# Office hours: where the quasi-static step enters

**Student:** The near-field formula sets $r=(\varepsilon-1)/(\varepsilon+1)$ for every wave. That drops the speed of light from the reflection. Why should I accept it at a gap of 50 nm?

**Lecturer:** Let's find where it enters, then put the speed of light back. Take two identical, smooth, isotropic, non-magnetic half-spaces with a local permittivity $\varepsilon=\varepsilon'+i\varepsilon''$, the same at both temperatures. Fields vary as $e^{-i\omega t}$, so absorption means $\varepsilon''>0$. With $k_0=\omega/c$ and in-plane wavenumber $k$, the p-polarised flux per angular frequency is

$$q_\omega=\frac{\Theta_1-\Theta_2}{4\pi^2}\int_0^\infty k\,\mathcal T(k)\,dk,\qquad \Theta_j=\frac{\hbar\omega}{e^{\hbar\omega/k_BT_j}-1}.$$

For $k>k_0$ put $\kappa=\sqrt{k^2-k_0^2}$; for $k<k_0$ put $\kappa=-iq$ with $q=\sqrt{k_0^2-k^2}$. Then

$$\mathcal T=\frac{4(\operatorname{Im}r)^2e^{-2\kappa d}}{|1-r^2e^{-2\kappa d}|^2}\ (k>k_0),\qquad \mathcal T=\frac{(1-|r|^2)^2}{|1-r^2e^{2iqd}|^2}\ (k<k_0),$$

$$r=\frac{\varepsilon-s}{\varepsilon+s},\qquad s=\frac{\sqrt{k^2-\varepsilon k_0^2}}{\kappa},$$

where the square root in $s$ has a positive real part.

**Student:** So the approximation changes both the exponent and the reflection?

**Lecturer:** Not if $\kappa$ is the variable. Since $k\,dk=\kappa\,d\kappa$, set $x=2\kappa d$, $y=2qd$ and $\beta=2k_0d$. Then

$$q_\omega=\frac{\Theta_1-\Theta_2}{16\pi^2d^2}\,S,\qquad S=\int_0^\infty x\,\mathcal T\,dx+\int_0^\beta y\,\mathcal T\,dy .$$

In the first integral $s=\sqrt{1-(\varepsilon-1)\beta^2/x^2}$. The quasi-static step is $\beta\to0$ at fixed $x$ and $\varepsilon$. It does two things: it sets $s=1$, and it removes the second integral, which holds the propagating waves.

**Student:** And the dilogarithm comes out of what is left?

**Lecturer:** Yes. Write $r_0=(\varepsilon-1)/(\varepsilon+1)$ and call the remaining transmission $\mathcal T_0(x)$. Because

$$\operatorname{Im}\frac{r_0^2e^{-x}}{1-r_0^2e^{-x}}=\frac{2\operatorname{Re}r_0\operatorname{Im}r_0\,e^{-x}}{|1-r_0^2e^{-x}|^2},\qquad \int_0^\infty\frac{x\,z e^{-x}}{1-ze^{-x}}\,dx=\operatorname{Li}_2(z),$$

we get, for $\operatorname{Re}r_0\neq0$,

$$S_0=2\,\frac{\operatorname{Im}r_0}{\operatorname{Re}r_0}\operatorname{Im}\operatorname{Li}_2(r_0^2),\qquad q_\omega^{(0)}=\frac{\Theta_1-\Theta_2}{8\pi^2d^2}\,\frac{\operatorname{Im}r_0}{\operatorname{Re}r_0}\operatorname{Im}\operatorname{Li}_2(r_0^2).$$

At fixed frequency $S_0$ does not contain $d$, so this flux is an inverse-square law.

## Putting the speed of light back

**Student:** Then expand $r$ in $\beta^2$ and integrate. That should take one line.

**Lecturer:** Try it. To first order $s=1-(\varepsilon-1)\beta^2/(2x^2)$, and $dr/ds=-2\varepsilon/(\varepsilon+1)^2$ at $s=1$.

**Student:** So

$$\delta r=a\,\frac{\beta^2}{x^2},\qquad a=\frac{\varepsilon(\varepsilon-1)}{(\varepsilon+1)^2}.$$

Taking the logarithmic derivative of $\mathcal T_0$, I find $x\,\delta\mathcal T=\beta^2h(x)/x$ with

$$h(x)=2\mathcal T_0(x)\left[\frac{\operatorname{Im}a}{\operatorname{Im}r_0}+2\operatorname{Re}\frac{a\,r_0e^{-x}}{1-r_0^2e^{-x}}\right].$$

But if $h(0)$ isn't zero, the integral of $h/x$ diverges at small $x$.

**Lecturer:** It does, logarithmically. To find $h(0)$, let $e^{-x}\to1$. From $r=(\varepsilon-s)/(\varepsilon+s)$,

$$\operatorname{Im}r=\frac{2\operatorname{Im}(\varepsilon s^*)}{|\varepsilon+s|^2},\qquad 1-r^2=\frac{4\varepsilon s}{(\varepsilon+s)^2}.$$

Hence $\mathcal T=\sin^2(\phi-\psi)$ for evanescent waves, with $\phi=\arg\varepsilon$ and $\psi=\arg s$. The first-order shift is $\psi=-\varepsilon''\beta^2/(2x^2)$, so

$$h(0)\equiv h_0=\tfrac12\varepsilon''\sin2\phi=\frac{\varepsilon''^2\varepsilon'}{|\varepsilon|^2}.$$

**Student:** Then your "first correction" is infinite unless $\varepsilon'=0$.

**Lecturer:** The expansion is what breaks down, because it needs $x^2\gg|\varepsilon-1|\beta^2$. The original integral is finite. Split it at a point $X$ with $\beta\ll X\ll1$, for fixed $\varepsilon$ and $\beta\to0$. Above $X$ your expansion holds and gives

$$\beta^2\left[h_0\ln\frac1X+K_{\rm out}\right],\qquad K_{\rm out}=\int_0^1\frac{h(x)-h_0}{x}\,dx+\int_1^\infty\frac{h(x)}{x}\,dx .$$

**Student:** And below $X$ we keep the full $s$?

**Lecturer:** Yes, and there the phase and decay factors across the gap tend to 1. For propagating waves the same algebra gives $1-|r|^2=4\operatorname{Re}(\varepsilon s^*)/|\varepsilon+s|^2$, so $\mathcal T=\cos^2(\phi-\psi)$. Use $p=k^2/k_0^2$. Then $s^2=(p-\varepsilon)/(p-1)$, and the sign change of $p-1$ turns the cosine squared and the sine squared into one expression for both kinds of wave:

$$\mathcal T_c(p)=\frac12\left[1-\operatorname{Re}\left(e^{2i\phi}\,\frac{p-\varepsilon^*}{|p-\varepsilon|}\right)\right].$$

**Student:** The quasi-static integrand at small $x$ is $x\sin^2\phi$, so I subtract that for $p>1$. With $x\,dx=\beta^2dp/2$ and $P=1+X^2/\beta^2$, the lower part of the correction is

$$\frac{\beta^2}{2}\left[\int_0^P\mathcal T_c\,dp-(P-1)\sin^2\phi\right].$$

**Lecturer:** Now integrate. An antiderivative of $(p-\varepsilon')/|p-\varepsilon|$ is $|p-\varepsilon|$, and one of $\varepsilon''/|p-\varepsilon|$ is $\varepsilon''\operatorname{arsinh}[(p-\varepsilon')/\varepsilon'']$. For large $P$, using $(|\varepsilon|+\varepsilon')(|\varepsilon|-\varepsilon')=\varepsilon''^2$, the lower part becomes $\beta^2[h_0\ln(X/\beta)+K_{\rm in}]$, where

$$K_{\rm in}=\frac{\varepsilon''^2}{2|\varepsilon|^2}+\frac{\varepsilon'^2-\varepsilon''^2}{4|\varepsilon|^2}\,(|\varepsilon|+\varepsilon')-\frac{h_0}{2}\ln\frac{|\varepsilon|-\varepsilon'}{2}.$$

**Student:** Adding the two parts, $\ln X$ cancels.

**Lecturer:** As it must, since $X$ was our choice. The first correction is therefore

$$\boxed{\frac{\delta q_\omega}{q_\omega^{(0)}}=\frac{(2k_0d)^2}{S_0}\left[h_0\ln\frac{1}{2k_0d}+K_{\rm out}+K_{\rm in}\right]}$$

The factor $\Theta_1-\Theta_2$ has cancelled, so no temperatures are needed for the relative correction.

## The boron nitride model at the stated gap

**Student:** Fine, but is it large? A small $\beta$ doesn't settle that, because $a$ has $(\varepsilon+1)^2$ in its denominator.

**Lecturer:** Then we need a permittivity. Model hexagonal boron nitride as an isotropic resonator,

$$\varepsilon(\omega)=\varepsilon_\infty\frac{\omega_L^2-\omega^2-i\gamma\omega}{\omega_T^2-\omega^2-i\gamma\omega},$$

with assumed parameters $\varepsilon_\infty=$ 5, $\hbar\omega_T=$ 170 meV, $\hbar\omega_L=$ 200 meV and $\hbar\gamma=$ 1 meV. The numbers below belong to this model. At a gap of 50 nm:

| $\hbar\omega$ (meV) | $\varepsilon'$ | $\varepsilon''$ | $2k_0d$ | $S_0$ | First correction (%) | Full change (%) |
|---:|---:|---:|---:|---:|---:|---:|
| 185 | −5.41 | 0.362 | 0.0938 | 0.119 | −3.92 | −2.36 |
| 190 | −2.70 | 0.203 | 0.0963 | 0.599 | −0.395 | −0.341 |
| 195 | −1.08 | 0.130 | 0.0988 | 18.3 | 0.0462 | 0.0465 |

The sixth column is the boxed formula. The last is $(S-S_0)/S_0$ from direct integration with the full reflection and the propagating waves, so it contains all higher orders in $\beta$.

**Student:** Could I have kept the logarithm and skipped the constants?

**Lecturer:** Not here. At 190 meV the logarithmic term $h_0\ln(1/\beta)$ is smaller in size than $K_{\rm out}$. With both constants in place, the first correction differs from the full change by less than a fifth of the latter.

**Student:** At 185 meV the first correction is larger in size than the full change.

**Lecturer:** Yes, so there the higher orders take back part of it. For that frequency, quote the full change of −2.36 percent, relative to the quasi-static flux. Now compare 195 meV, where $\varepsilon'$ is closer to $-1$. There $S_0$ is more than fifty times its value at 185 meV, while the relative change is less than a tenth as large, in both columns.

**Student:** So the small denominator $(\varepsilon+1)^2$ doesn't spoil the result there?

**Lecturer:** It raises $a$, but it also raises $r_0$, and the relative shift of the reflection contains the ratio

$$\frac{a}{r_0}=\frac{\varepsilon}{\varepsilon+1}.$$

One power of the small denominator has gone. A larger $|r_0|$ also moves the point where $|r_0|^2e^{-x}=1$ outwards, to $x=2\ln|r_0|$. For the three rows this gives 0.744, 1.54 and 5.23. The shift $\delta r$ carries a factor $1/x^2$, which at these points is smallest in the last row.

The plot below shows the evanescent integrand $x\mathcal T$ at 185 meV and a gap of 50 nm, with the quasi-static and with the full reflection. The quasi-static peak stands at $x=2\ln|r_0|$, and the full reflection moves it to larger $x$. The propagating waves, which also enter the full change, are not included in these curves.

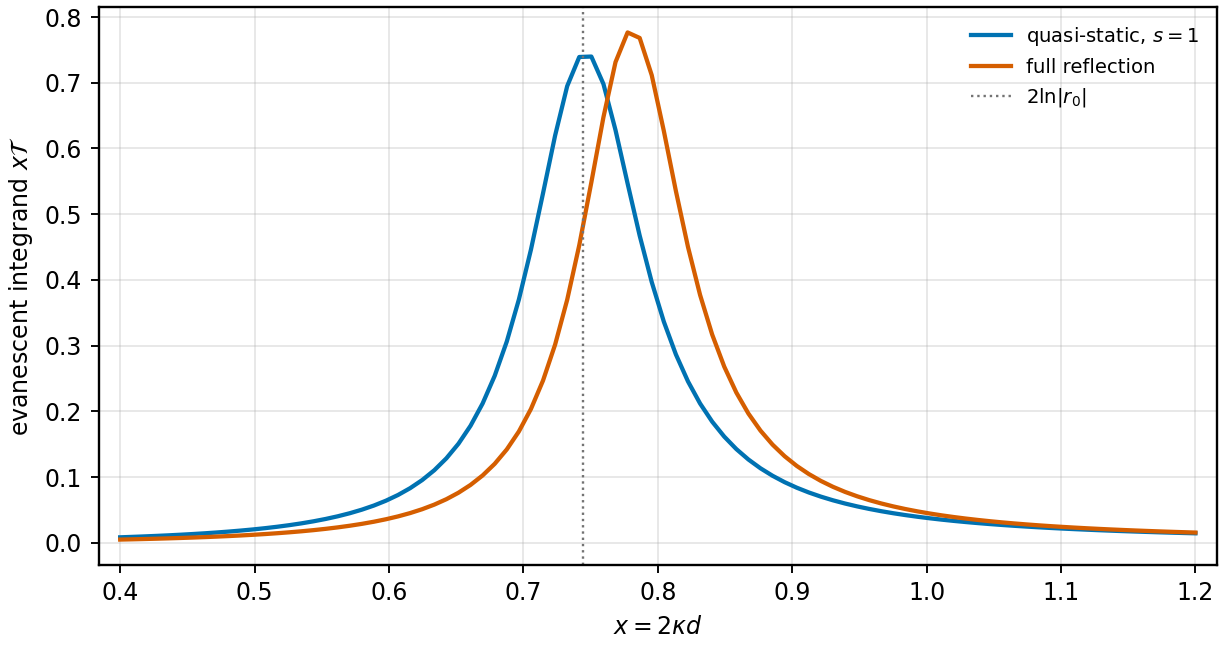

**Student:** So a short gap alone doesn't fix the size of the correction.

**Lecturer:** Right. In the first correction, the gap enters through $\beta^2$ and its logarithm, and the permittivity sets the coefficients. In this model at 50 nm, dropping the quasi-static assumption changes the spectral p-polarised flux by −2.36 percent at 185 meV, −0.341 percent at 190 meV and 0.0465 percent at 195 meV.